\section*{How many ions does it take to rearrange a growing film?}

An ion that strikes a growing film rearranges the atoms in a small region near its point of impact. Growth buries each atom, so an atom stays within reach of the ions for a limited time. This guide derives the fraction of atoms that are never rearranged, and from it the number of ions needed per film atom. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\textbf{Growth.} The film surface is a flat plane that advances at constant speed $v$. The film has one number density $n$, which counts atoms of all elements together. The change of $n$ on densification is left out of the geometry. Atoms join the film at its surface with flux $J_a$ (atoms per area and time). This flux counts retained atoms: an arriving atom that leaves again is not included, and an atom that has joined stays in the film. An ion adds no atom to the film.

\textbf{Ions.} Ions arrive with constant flux $J_i$. Their impact points are independent and uniformly distributed over the surface, and their arrival times are independent and uniformly distributed over the period considered. The number of ions per retained atom is
\begin{equation}
R=\frac{J_i}{J_a}.
\label{eq:R}
\end{equation}

\textbf{Rearrangement.} Each ion at once rearranges every film atom inside a region $\Omega$ that is fixed relative to its impact point and to the momentary surface. The region has volume $V$, a finite width, and a greatest depth $D$. Its shape is otherwise free: it may be lopsided, and it may begin below the surface. In a film thicker than $D$ it contains
\begin{equation}
N_c=nV
\label{eq:Nc}
\end{equation}
atoms. At first all ions have the same $\Omega$; Section 6 removes this restriction.

\textbf{Burial.} Growth and bombardment continue together until the atoms under study lie at least $D$ below the surface. Depth $z$ is measured downward from the momentary surface.

\textbf{Predict.} Which speed $v$ follows from $J_a$ and $n$?

In a time $\Delta t$, an area $S$ gains $J_aS\,\Delta t$ atoms. They fill the volume $Sv\,\Delta t$ at density $n$. Equating $nSv\,\Delta t$ with $J_aS\,\Delta t$ gives
\begin{equation}
v=\frac{J_a}{n}.
\label{eq:v}
\end{equation}

\subsection*{2. Follow one atom downward}

Tag an atom that joins the surface at time $t=0$. As long as it has not been rearranged, it stays where it was deposited while the surface moves away from it. Its depth is then
\begin{equation}
z(t)=vt .
\label{eq:depth}
\end{equation}
Once the atom has been rearranged, its later path has no bearing on whether it was \emph{never} rearranged. It therefore suffices to ask whether any ion's region covers the place of deposition.

Let $A(z)$ be the area of the horizontal section of $\Omega$ at depth $z$. Stacking the sections gives the volume:
\begin{equation}
V=\int_0^D A(z)\,dz .
\label{eq:V}
\end{equation}

\textbf{Predict.} At the moment when the tagged atom is at depth $z$, how large is the set of impact points from which an ion would rearrange it?

Let the atom have lateral position $\mathbf r$ and the ion strike at $\mathbf r'$. The atom is rearranged if the offset $\mathbf r-\mathbf r'$ lies in the section of $\Omega$ at depth $z$. The suitable points $\mathbf r'$ thus form that section, inverted through a point and shifted to $\mathbf r$. Inversion and shift preserve area, so the set has area $A(z)$, even for a lopsided region.

\subsection*{3. The chance that one ion finds the atom}

The tagged atom can be within reach only between $t=0$ and
\begin{equation}
T=\frac{D}{v}.
\label{eq:T}
\end{equation}
Choose a surface patch of area $S$ that contains all impact points from which the atom can be reached. Take one ion that is known to strike this patch during this time. Its impact point is uniform over $S$ and its arrival time is uniform over $T$.

\textbf{Predict.} What is the probability $p$ that this ion rearranges the tagged atom?

At a given time $t$, the favourable share of the patch is $A(vt)/S$. Averaging over the arrival time gives
\begin{equation}
p=\frac1T\int_0^T\frac{A(vt)}{S}\,dt .
\label{eq:p1}
\end{equation}
Now substitute $z=vt$, so that $dt=dz/v$ and the upper limit becomes $D$:
\begin{equation}
p=\frac{1}{vST}\int_0^D A(z)\,dz=\frac{V}{vST}.
\label{eq:p2}
\end{equation}
This is the step at which the shape drops out. Steady growth carries the atom through every depth at the same speed, so each section of the region receives the same weight. What remains is the sum of the sections, which is the volume.

\subsection*{4. The chance that every ion misses}

The patch receives
\begin{equation}
M=J_iST
\label{eq:M}
\end{equation}
ions on average during the time $T$. Take $S$ such that $M$ is an integer, and let exactly $M$ ions strike the patch. The limit of a large patch will remove the dependence on $S$.

\textbf{Predict.} What is the probability that all $M$ ions miss the tagged atom?

One ion misses with probability $1-p$. The ions are independent, so their probabilities multiply:
\begin{equation}
P_0(M)=(1-p)^M .
\label{eq:miss}
\end{equation}
The expected number of hits is
\begin{equation}
\mu=Mp=J_iST\,\frac{V}{vST}=\frac{J_iV}{v}.
\label{eq:mu1}
\end{equation}
The patch area has cancelled. Inserting $v=J_a/n$ yields
\begin{equation}
\mu=\frac{J_i}{J_a}\,nV=RN_c .
\label{eq:mu2}
\end{equation}

Now let $S$, and with it $M$, grow without bound at fixed $\mu$. Since $p=\mu/M$ tends to zero, the expansion $\ln(1-p)=-p+O(p^2)$ gives
\begin{equation}
M\ln\!\left(1-\frac{\mu}{M}\right)=-\mu+O\!\left(\frac{\mu^2}{M}\right)\longrightarrow-\mu .
\label{eq:log}
\end{equation}
Taking the exponential produces
\begin{equation}
P_0=e^{-RN_c}.
\label{eq:main}
\end{equation}

\textbf{From probability to fraction.} Equation \eqref{eq:main} holds for each buried atom, so it is also the expected fraction of buried atoms that were never rearranged. It remains to show that the actual fraction settles at this value in a wide film.

\textbf{Predict.} When are the fates of two atoms uncorrelated?

Let $\ell$ be the greatest lateral width of $\Omega$. Two atoms whose lateral separation exceeds $\ell$ cannot be rearranged by the same ion. Choose a patch and a time window that serve both atoms. One ion then misses both with probability $1-2p$, where again $Mp=\mu$. All ions miss both with probability
\begin{equation}
\left(1-\frac{2\mu}{M}\right)^M\longrightarrow e^{-2\mu}=P_0^2 ,
\label{eq:pair}
\end{equation}
which is the product of the separate probabilities. Such pairs are uncorrelated. In a film of area $S_f$, the share of closer pairs is at most $\pi\ell^2/S_f$, and the covariance of two yes-or-no quantities is at most $1/4$. The variance of the fraction is therefore at most $\pi\ell^2/(4S_f)$, which tends to zero as $S_f$ grows.

\subsection*{5. Test the claim on two shapes}

\textbf{Predict.} Let one region be a hemisphere of radius $a$ whose flat face lies in the surface. Let another be a full sphere of radius $a$ centred at depth $d\ge a$. Which gives the larger $\mu$, and by what factor?

For the hemisphere, $A(z)=\pi(a^2-z^2)$ for $0\le z\le a$, so
\begin{equation}
\mu_{\rm hemi}=\frac{J_i}{v}\int_0^a\pi(a^2-z^2)\,dz
=\frac{J_i}{J_a}\,n\,\frac{2\pi a^3}{3}.
\label{eq:hemi}
\end{equation}
For the buried sphere, $A(z)=\pi\left[a^2-(z-d)^2\right]$ for $d-a\le z\le d+a$, so
\begin{equation}
\mu_{\rm sph}=\frac{J_i}{v}\int_{d-a}^{d+a}\pi\left[a^2-(z-d)^2\right]dz
=\frac{J_i}{J_a}\,n\,\frac{4\pi a^3}{3}.
\label{eq:sphere}
\end{equation}
The sphere gives twice the value because it contains twice as many atoms. Its depth $d$ has disappeared.

\textbf{Where the shape does enter.} Suppose that growth and bombardment stop together. An atom then at depth $z<D$ has passed through the sections from $0$ to $z$ and no others. The same argument, with the integral cut off at $z$, gives
\begin{equation}
P_0(z)=\exp\!\left[-RN_c\,g(z)\right],\qquad
g(z)=\frac1V\int_0^zA(z')\,dz' .
\label{eq:top}
\end{equation}
For the hemisphere,
\begin{equation}
g(z)=\frac12\left[\frac{3z}{a}-\left(\frac{z}{a}\right)^3\right],\qquad 0\le z\le a,
\label{eq:g}
\end{equation}
whereas an upright cylinder of depth $a$ that starts at the surface has $g(z)=z/a$. The two top layers differ, but both functions reach $1$ at $z=a$. Below that depth, equal $N_c$ means equal $P_0$.

\subsection*{6. Let the regions vary from ion to ion}

Suppose an ion produces a region of type $j$, containing $N_j$ atoms, with probability $w_j$. The type is drawn independently for each ion, and the widths and depths of all types are bounded.

\textbf{Predict.} Should you average the exponentials $e^{-RN_j}$, or average $N_j$ inside a single exponential?

The type is drawn afresh for every ion, so the average belongs in the single-ion probability:
\begin{equation}
p=\frac{1}{vST}\sum_jw_jV_j .
\label{eq:mix}
\end{equation}
Here $T$ is the time needed to pass the deepest region. The steps of Section 4 then give
\begin{equation}
P_0=e^{-R\overline{N}_c},\qquad \overline{N}_c=\sum_jw_jN_j .
\label{eq:mean}
\end{equation}
Averaging the exponentials would describe a different situation, in which all ions that can reach a given atom share one type. Because the exponential function is convex, that average is never smaller than \eqref{eq:mean}.

\subsection*{7. Turn the fraction into a criterion}

\textbf{Predict.} If $RN_c=1$, has every atom been rearranged once?

The mean number of hits is then one, but the hits are spread at random. The fraction missed is $e^{-1}$, or 0.368. To see how the hits are spread, count how often the place of deposition is covered. The probability of exactly one covering is
\begin{equation}
P_1=\lim_{M\to\infty}M\,\frac{\mu}{M}\left(1-\frac{\mu}{M}\right)^{M-1}=\mu e^{-\mu}.
\label{eq:one}
\end{equation}
Regions overlap at a place if it is covered at least twice. This has probability
\begin{equation}
P_{\ge2}=1-P_0-P_1=1-(1+\mu)e^{-\mu}.
\label{eq:two}
\end{equation}

Now take as a further premise that the surroundings of an atom are densified if, and only if, the atom has been rearranged at least once. The fraction of atoms whose surroundings are not densified is then $P_0$. Let $f$, with $0<f<1$, be the largest value that you accept.

\textbf{Predict.} Which condition must $R$ satisfy?

The requirement is $e^{-RN_c}\le f$. The logarithm is an increasing function, so $-RN_c\le\ln f$. Multiplication by $-1$ reverses the inequality, and division by $N_c>0$ gives the cascade overlap criterion
\begin{equation}
R\ \ge\ R_{\min}=\frac{\ln(1/f)}{N_c}.
\label{eq:criterion}
\end{equation}
At $R=R_{\min}$ the mean number of coverings is $\mu=\ln(1/f)$. Each further factor of ten by which $f$ is lowered adds $\ln10$ to the required $RN_c$.

\subsection*{8. Numerical illustration: titanium dioxide and oxygen ions}

Consider a model film of composition TiO$_2$ under singly charged oxygen ions of energy $E=$ 300 eV. It grows at $v=$ 0.2 nm/s, and the accepted fraction is $f=$ 0.05. Titanium and oxygen atoms both count as film atoms. The number density is assumed to be $n=$ 8 × 10²² cm$^{-3}$.

The size of the region comes from an energy budget. A share $\chi$ of the ion energy, assumed to be 0.5, goes into rearrangement, and each rearranged atom takes up an assumed energy $\varepsilon=$ 5 eV. Hence
\begin{equation}
N_c=\frac{\chi E}{\varepsilon},
\label{eq:budget}
\end{equation}
which gives $N_c=$ 30 atoms per ion.

\textbf{Predict.} Estimate $R_{\min}$ from \eqref{eq:criterion} before reading the value.

The criterion gives $R_{\min}=$ 0.0999 ions per retained atom, or one ion for every 10.0 retained atoms. To obtain the ion flux, combine \eqref{eq:R} and \eqref{eq:v}:
\begin{equation}
J_i=R_{\min}J_a=R_{\min}nv .
\label{eq:flux}
\end{equation}
The retained-atom flux is 1.60 × 10¹⁵ cm$^{-2}$\,s$^{-1}$, and the required ion flux is 1.60 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. Each ion carries one elementary charge $e$, so the ion current density is $eJ_i=$ 0.256 A/m$^2$.

The mean number of coverings is $\mu=$ 3.00. By \eqref{eq:two}, a fraction 0.800 of the buried film has been covered at least twice. If the ion flux is halved at the same growth rate, the exponent is halved and the untouched fraction rises from $f$ to $\sqrt f=$ 0.224.

The plot below shows the fractions of buried atoms whose places of deposition have been covered never, exactly once and at least twice, as functions of $R$ at fixed $N_c=$ 30. The fraction covered exactly once peaks where it meets the untouched fraction, at $RN_c=1$. The untouched fraction falls to $f$ only at $R_{\min}$, where most places have already been covered repeatedly.

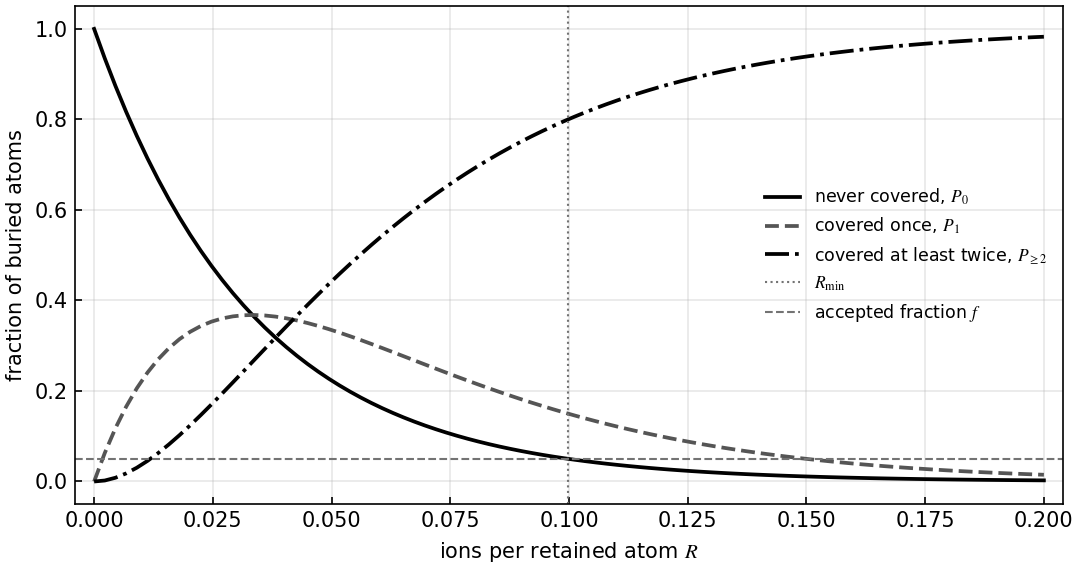

\textbf{Predict.} In this model, how does the ion energy supplied per retained atom depend on $E$?

Multiplying $R_{\min}$ by $E$ and inserting \eqref{eq:budget} gives
\begin{equation}
R_{\min}E=\frac{\varepsilon}{\chi}\ln\frac1f .
\label{eq:energy}
\end{equation}
The ion energy cancels if $\chi$ and $\varepsilon$ do not depend on it. The value here is 30.0 eV per retained atom.

Finally, assume that the region is a hemisphere with its flat face in the surface. From $N_c=2\pi na^3/3$ its radius is $a=$ 0.564 nm, and growth carries an atom through it in $a/v=$ 2.82 s. Below the depth $a$, the untouched fraction has reached $f$. These results belong to the model film, since they rest on the assumed $n$, $\chi$ and $\varepsilon$.